**The junction and its readings.** A metal contacts a degenerate n-type model semiconductor at $T=0$. Its relative permittivity, assumed, is 12, and its conduction band has $g=$ 6 equal isotropic valleys, also assumed. Forward bias $V>0$ raises the semiconductor's Fermi level by $qV$ above the metal's, with $q>0$. $J$ is the magnitude of the current density and $G=dJ/dV$. The following readings are made for the exercise and rounded as data are:

- $G$ has a minimum with a kink at $V_k=$ 27.0 ± 0.3 mV.
- There, $v_0=J/G=$ 44.3 ± 0.4 mV.
- The slope $dG/dV$ jumps upward there by $D=$ 3.2 × 10⁵ ± 0.2 × 10⁵ $\mathrm{A\,V^{-2}\,cm^{-2}}$.

Wanted are the Fermi degeneracy $\xi$ (Fermi level above the bulk band edge), the tunnelling energy $E_{00}$, the barrier height $\phi_b$ above the metal's Fermi level, the donor density $N$ and the mass $m$.

**Beside the current: where is the density of states?** Let $E_z$ be the energy of motion normal to the contact, counted from the bulk band edge. Transverse momentum is conserved, each occupied semiconductor state has a matching metal state, and the gap holds no states. Since $v_z\,dk_z=dE_z/\hbar$, velocity cancels the one-dimensional density of states. Integration over transverse energy leaves, for $qV\ge0$,

$$J=A\int_0^{\xi}\min(qV,\ \xi-E_z)\,T(E_z,V)\,dE_z,\qquad A=\frac{4\pi g q m}{h^3}.$$

**Beside the transmission: what does bias change?** Donors are uniform and fully ionised, and the barrier is the parabola of the depletion approximation. Its top lies $E_b=\phi_b+\xi-qV$ above the bulk band edge. With $a=E_z/E_b$, the WKB exponent with unit prefactor gives

$$\ln T=-\frac{E_b}{E_{00}}\left[\sqrt{1-a}-a\ln\frac{1+\sqrt{1-a}}{\sqrt a}\right],\qquad E_{00}=\frac{q\hbar}{2}\sqrt{\frac{N}{m\varepsilon}},$$

where $\varepsilon$ is the absolute permittivity. At fixed $E_z$, $\partial\ln T/\partial E_b=-\sqrt{1-a}/E_{00}$. Bias lowers $E_b$, so its effect on $T$ is positive.

**Beside the derivative: two terms.** For $0\le qV\le\xi$,

$$G=qA\int_0^{\xi-qV}T\,dE_z+\frac{q}{E_{00}}\,s\,J,$$

where $s$ is the mean of $\sqrt{1-a}$ weighted by the integrand of $J$. The first term carries the prefactor $4\pi g q^2m/h^3$ and vanishes at $qV=\xi$. For constant $T$ it would be linear in $\xi-qV$, without the square root of a bulk density of states.

**Beside "minimum": a kink first, a minimum on a condition.** At $qV=\xi$, $E_b=\phi_b$ and $T(0)=e^{-\phi_b/E_{00}}$. Differentiating $G$ once more gives the slopes

$$q^2A\,T(0)\,(R-1)\ \text{below},\qquad q^2A\,T(0)\,R\ \text{above},$$

$$R=\frac{1}{T(0)}\int_0^\xi(\xi-E_z)\frac{\partial^2T}{\partial E_b^2}\,dE_z .$$

The jump is $D=q^2A\,T(0)$. The kink is a local minimum if $0<R<1$.

**Beside the inversion: three readings, three steps.** The kink gives $\xi=qV_k$. The missing first term gives $E_{00}=s\,qv_0$. Filling the valleys at $T=0$ requires $\xi=\hbar^2(3\pi^2N/g)^{2/3}/(2m)$. Eliminating $m$ or $N$ with the formula for $E_{00}$ yields

$$N=\frac{8\varepsilon^3E_{00}^6}{q^6\xi^3}\left(\frac{3\pi^2}{g}\right)^2,\qquad m=\frac{2\hbar^2\varepsilon^2E_{00}^4}{q^4\xi^3}\left(\frac{3\pi^2}{g}\right)^2 .$$

The jump then gives

$$\phi_b=E_{00}\ln\frac{4\pi g q^3m}{h^3D}.$$

Since $s$ depends on $\phi_b$, start with $s=1$, calculate $E_{00}$, $m$ and $\phi_b$, evaluate $s$, and repeat. This settles at $s=$ 0.9883.

**Beside the error bars: why the density suffers most.** Hold $s$ at its solved value and write $\delta_V,\delta_v,\delta_D$ for the relative errors of $V_k,v_0,D$. The logarithms of the formulas give

$$\frac{\delta N}{N}=6\delta_v-3\delta_V,\qquad \frac{\delta m}{m}=4\delta_v-3\delta_V,$$

$$\delta\phi_b=(\phi_b+4E_{00})\,\delta_v-3E_{00}\,\delta_V-E_{00}\,\delta_D .$$

For independent errors the terms add in quadrature:

| Parameter | Inferred value | Error |
|---|---|---|
| $\xi$ (meV) | 27.0 | 0.30 |
| $E_{00}$ (meV) | 43.8 | 0.40 |
| $N$ (cm⁻³) | 2.03 × 10¹⁹ | 1.3 × 10¹⁸ |
| $m/m_e$ | 0.305 | 0.015 |
| $\phi_b$ (eV) | 0.501 | 0.0068 |

Holding $s$ can be checked. Shift all three readings by one error in the senses that raise $\phi_b$, and run one more pass: $s$ moves by 0.041 %, against 0.90 % for $v_0$.

**Beside the answer: does the kink qualify?** The inferred parameters give $R=$ 0.377, between 0 and 1. The slope is therefore negative below $qV=\xi$ and positive above it, in agreement with the recorded minimum.

How do the two terms of $G$ combine to make a minimum at $qV=\xi$? They are plotted with their sum against bias at $T=0$, with the inferred $\xi=$ 27.0 meV, $E_{00}=$ 43.8 meV, $\phi_b=$ 0.501 eV and $m=$ 0.305 $m_e$ held fixed. Up to the kink the first term falls faster than the second rises; beyond it the first is gone, and $G$ follows the rising second term alone.

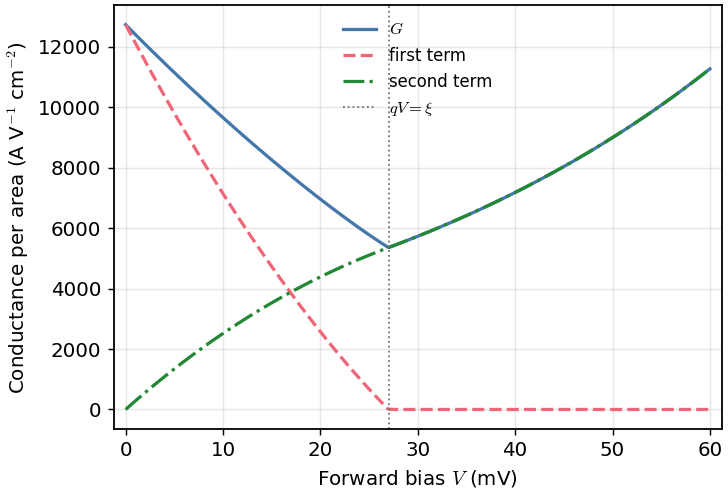

